# Hyperbolic-sine subthreshold current of an amorphous chalcogenide

An amorphous chalcogenide dome carries a current when trapped carriers hop from one trap to the next. From a few premises about one hop, this guide derives

$$
I=\frac{2qAN_Td}{\tau_0}\,e^{-E_a/kT}\,\sinh\!\left(\frac{qFd}{2kT}\right).
$$

At each **Predict** prompt, write down your own next step before reading on.

## Premises and conventions

1. **Geometry.** The current path is a column of height $u$ and cross-section $A$. A voltage $V\ge 0$ drops uniformly along it, so the field has magnitude $F=V/u$. The temperature $T$ is uniform, and the contacts supply and remove carriers without a voltage drop of their own.
2. **Traps.** Traps lie in planes perpendicular to the field, a distance $d$ apart. Each trap faces one partner in the next plane and holds at most one carrier. Carriers hop between partners in adjacent planes.
3. **Energy profile.** Without a field, the energy along a hop rises linearly from zero at one trap to $E_a$ halfway, then falls linearly to zero at the next trap. This zigzag repeats with period $d$.
4. **Rates.** A carrier facing an empty trap crosses a barrier $B$ at the rate $\tau_0^{-1}e^{-B/kT}$, where $k$ is Boltzmann's constant. The attempt time $\tau_0$ is the same in both directions and independent of $F$ and $T$.
5. **Filling.** The state is steady, and all planes are equally filled. $N_T$ is the number of carriers per unit volume that face an empty trap in the forward direction. It is independent of $F$ and $T$.

The charge has magnitude $q$. "Forward" means along the electric force on the carrier. For electrons, both the charge and the direction of forward motion change sign relative to positive carriers, so the electric current points along the field in either case.

## Step 1: Tilt the barrier

Let $s$ be the forward distance from the starting trap. The force $qF$ adds the potential energy $-qFs$.

> **Predict.** The two traps now differ in energy by $qFd$. How much of this difference appears in the forward barrier?

With the field, the profile between the traps is

$$
U(s)=
\begin{cases}
\dfrac{2E_a}{d}\,s-qFs, & 0\le s\le d/2,\\
\dfrac{2E_a}{d}\,(d-s)-qFs, & d/2\le s\le d.
\end{cases}
$$

The slope of the first part is $2E_a/d-qF$, which is positive as long as

$$
\frac{qFd}{2}<E_a .
$$

The slope of the second part is $-2E_a/d-qF$, which is negative. Under this condition the maximum therefore stays at $s=d/2$. Because the zigzag repeats, the minima also stay at the traps. The three energies that matter are

$$
U(0)=0,\qquad U(d/2)=E_a-\frac{qFd}{2},\qquad U(d)=-qFd .
$$

A forward hop climbs from $U(0)$ to $U(d/2)$. A reverse hop climbs from $U(d)$ to the same top:

$$
B_+=E_a-\frac{qFd}{2},\qquad
B_-=\left(E_a-\frac{qFd}{2}\right)+qFd=E_a+\frac{qFd}{2}.
$$

Half of the energy difference lowers the forward barrier, and the other half raises the reverse barrier.

## Step 2: Turn barriers into rates

Premise 4 gives

$$
\Gamma_\pm=\frac{1}{\tau_0}\exp\!\left(-\frac{E_a\mp qFd/2}{kT}\right).
$$

> **Predict.** What should the ratio $\Gamma_+/\Gamma_-$ be, if the rates respect detailed balance between two traps that differ in energy by $qFd$?

Division cancels $\tau_0$ and $E_a$:

$$
\frac{\Gamma_+}{\Gamma_-}=\exp\!\left(\frac{qFd}{kT}\right).
$$

This is the Boltzmann factor for the energy difference between the traps, as detailed balance requires. The full drop $qFd$ appears here, although each barrier shifts by half of it.

## Step 3: Count the carriers that can hop

Consider two adjacent planes. Per unit area, let $n_{11}$ be the number of partner pairs with both traps filled. Let $n_{10}$ be the number with the first trap alone filled, and $n_{01}$ the number with the second alone filled.

> **Predict.** Does the field make $n_{10}$ differ from $n_{01}$?

The planes are equally filled, so

$$
n_{11}+n_{10}=n_{11}+n_{01}
\quad\Longrightarrow\quad n_{10}=n_{01}.
$$

The numbers of carriers ready to hop forward and backward across the gap are equal. The field enters through the rates.

Each plane represents a slab of thickness $d$. A volume density $N_T$ therefore corresponds to an areal density

$$
n_{10}=n_{01}=N_Td .
$$

This is the origin of the factor $d$ in front of the hyperbolic sine. The other $d$, inside its argument, comes from the electrical work done during a hop.

## Step 4: Subtract the two flows

Place an imaginary surface between the planes. Per unit area and time, $N_Td\,\Gamma_+$ carriers cross it forward and $N_Td\,\Gamma_-$ cross it backward. The magnitude of the net current density is

$$
J=qN_Td\,(\Gamma_+-\Gamma_-).
$$

> **Predict.** Factor out the part common to both rates. Which function remains?

Define the dimensionless field

$$
x=\frac{qFd}{2kT}.
$$

Then

$$
\Gamma_+-\Gamma_-=\frac{e^{-E_a/kT}}{\tau_0}\left(e^x-e^{-x}\right)
=\frac{2e^{-E_a/kT}}{\tau_0}\sinh x ,
$$

because $\sinh x=(e^x-e^{-x})/2$. Multiplication by $qN_Td$ and by the area $A$ gives

$$
\boxed{I=\frac{2qAN_Td}{\tau_0}\,e^{-E_a/kT}\,
\sinh\!\left(\frac{qFd}{2kT}\right)}
$$

The field and the filling are the same in every gap, so every gap carries this same current. No charge accumulates between the planes, which agrees with the assumed steady state.

With $F=V/u$, the result takes the compact form

$$
I=I_0\sinh\!\left(\frac{V}{V_0}\right),\qquad
I_0=\frac{2qAN_Td}{\tau_0}e^{-E_a/kT},\qquad
V_0=\frac{2kTu}{qd}.
$$

The result holds under the five premises and for $qFd/2<E_a$.

## Step 5: Read the two limits

> **Predict.** At low field, does the current start linearly or quadratically in $F$?

The series of the hyperbolic sine gives

$$
\frac{\sinh x}{x}=1+\frac{x^2}{6}+\cdots .
$$

To leading order for $x\ll1$, replace $\sinh x$ by $x$:

$$
I_{\rm ohm}=\frac{q^2AN_Td^2}{\tau_0kT}\,e^{-E_a/kT}\,F .
$$

The current is ohmic. All terms of the series are positive for $x>0$, so the full current lies above this straight line.

For high field, write

$$
\sinh x=\frac{e^x}{2}\left(1-e^{-2x}\right).
$$

When $e^{-2x}\ll1$, the reverse flow drops out to leading order:

$$
I_{\rm high}=\frac{qAN_Td}{\tau_0}
\exp\!\left(-\frac{E_a-qFd/2}{kT}\right).
$$

The factor two of the full formula has cancelled against the $1/2$ in the hyperbolic sine. In this limit, the current grows by a factor $e$ whenever the voltage rises by $V_0$.

## Step 6: Find the apparent activation energy

Define the apparent activation energy at fixed voltage, with $\beta=1/kT$, as

$$
E_{\rm app}=-\left(\frac{\partial\ln I}{\partial\beta}\right)_V .
$$

> **Predict.** Is its low-field limit equal to $E_a$?

Let $w=qFd/2$, so that $x=\beta w$. The temperature-dependent part of $\ln I$ is $-\beta E_a+\ln\sinh(\beta w)$. Differentiation gives

$$
E_{\rm app}=E_a-w\coth(\beta w).
$$

For $\beta w\to0$, $w\coth(\beta w)\to1/\beta=kT$, and therefore $E_{\rm app}\to E_a-kT$. The shift $kT$ comes from the factor $1/kT$ in the ohmic current. For $\beta w\gg1$, $\coth(\beta w)\to1$, and the apparent energy approaches the lowered forward barrier $E_a-qFd/2$.

## Step 7: Recover the hopping distance

> **Predict.** Two currents are known, $I_1$ at the voltage $V$ and $I_2$ at twice that voltage. Which unknown parameters disappear from their ratio?

The prefactor $I_0$ cancels. Since $\sinh 2x=2\sinh x\cosh x$,

$$
\frac{I_2}{I_1}=2\cosh\!\left(\frac{qVd}{2kTu}\right).
$$

Solving for the distance gives

$$
d=\frac{2kTu}{qV}\,\operatorname{arcosh}\!\left[\frac{I_2}{2I_1}\right].
$$

Neither the area, the carrier density, the attempt time nor the activation energy is needed. The temperature and the column height are.

## Numerical illustration: a mushroom-cell dome

Take a model of an amorphous chalcogenide mushroom cell at 300 K, with a dome 30 nm high. Replace the dome by the uniform column of premise 1, with the same height. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Effective area $A$ | 1000 nm² |
| Carrier density $N_T$ | 10¹⁸ cm⁻³ |
| Trap spacing $d$ | 5 nm |
| Attempt time $\tau_0$ | 10⁻¹⁴ s |
| Activation energy $E_a$ | 0.3 eV |

The currents below therefore belong to the model, not to the material.

The two scales in the compact formula are $V_0=$ 0.310 V and $I_0=$ 1.46 × 10⁻⁹ A.

> **Predict.** Of the voltages 0.1 V, 0.5 V and 1.0 V, which lies below the scale $V_0$?

The first does: its $x=V/V_0$ is less than 1. Inserting each voltage in the full and ohmic formulas gives:

| $V$ (V) | $x$ | $I$ (A) | $I_{\rm ohm}$ (A) | $I/I_{\rm ohm}$ |
|---:|---:|---:|---:|---:|
| 0.1 | 0.322 | 4.79 × 10⁻¹⁰ | 4.71 × 10⁻¹⁰ | 1.02 |
| 0.5 | 1.61 | 3.52 × 10⁻⁹ | 2.36 × 10⁻⁹ | 1.49 |
| 1.0 | 3.22 | 1.83 × 10⁻⁸ | 4.71 × 10⁻⁹ | 3.89 |

At 1.0 V the field is 0.0333 V/nm, and the barrier shift $qFd/2$ is 0.0833 eV. This is smaller than $E_a$, so the condition from Step 1 is met. The forward barrier is 0.217 eV, while the reverse barrier is 0.383 eV. The ratio of reverse to forward flow is $e^{-2x}=$ 0.00159.

At which voltages can each limit of Step 5 stand in for the full formula? The plot compares the three currents on a logarithmic scale, with the temperature fixed at 300 K, the dome height at 30 nm and the other parameters as in the table of assumed values. The full current follows the ohmic limit well below $V_0$ and merges with the high-field exponential well above it, while around $V_0$ it runs visibly between the two.

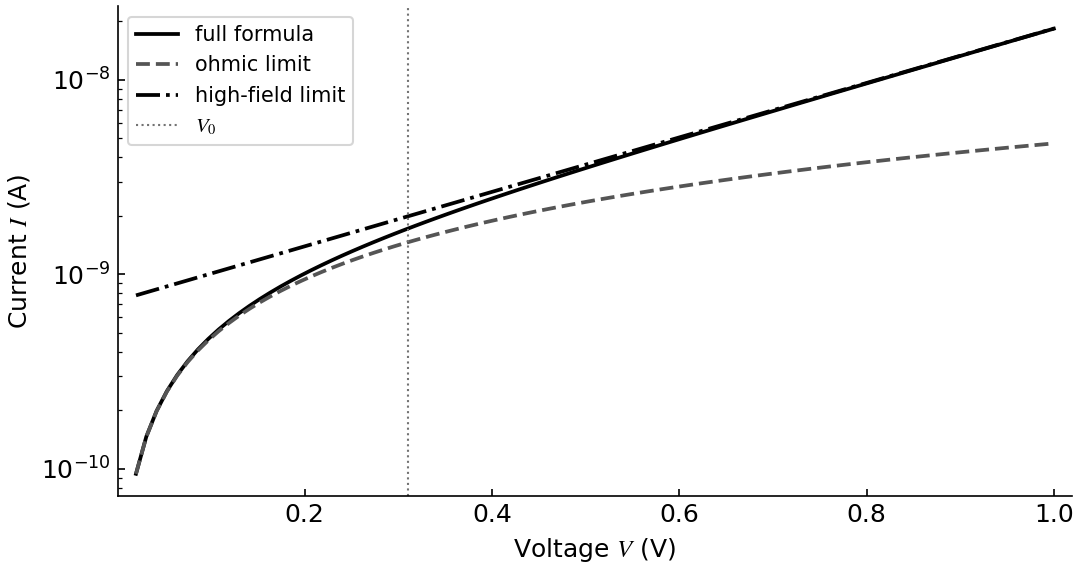

The apparent activation energy falls from 0.274 eV in the low-field limit to 0.216 eV at 1.0 V.

Finally, apply Step 7 to the last two rows, where the second voltage is twice the first. Their current ratio is 5.21, and the inversion returns $d=$ 5 nm, the spacing put into the model.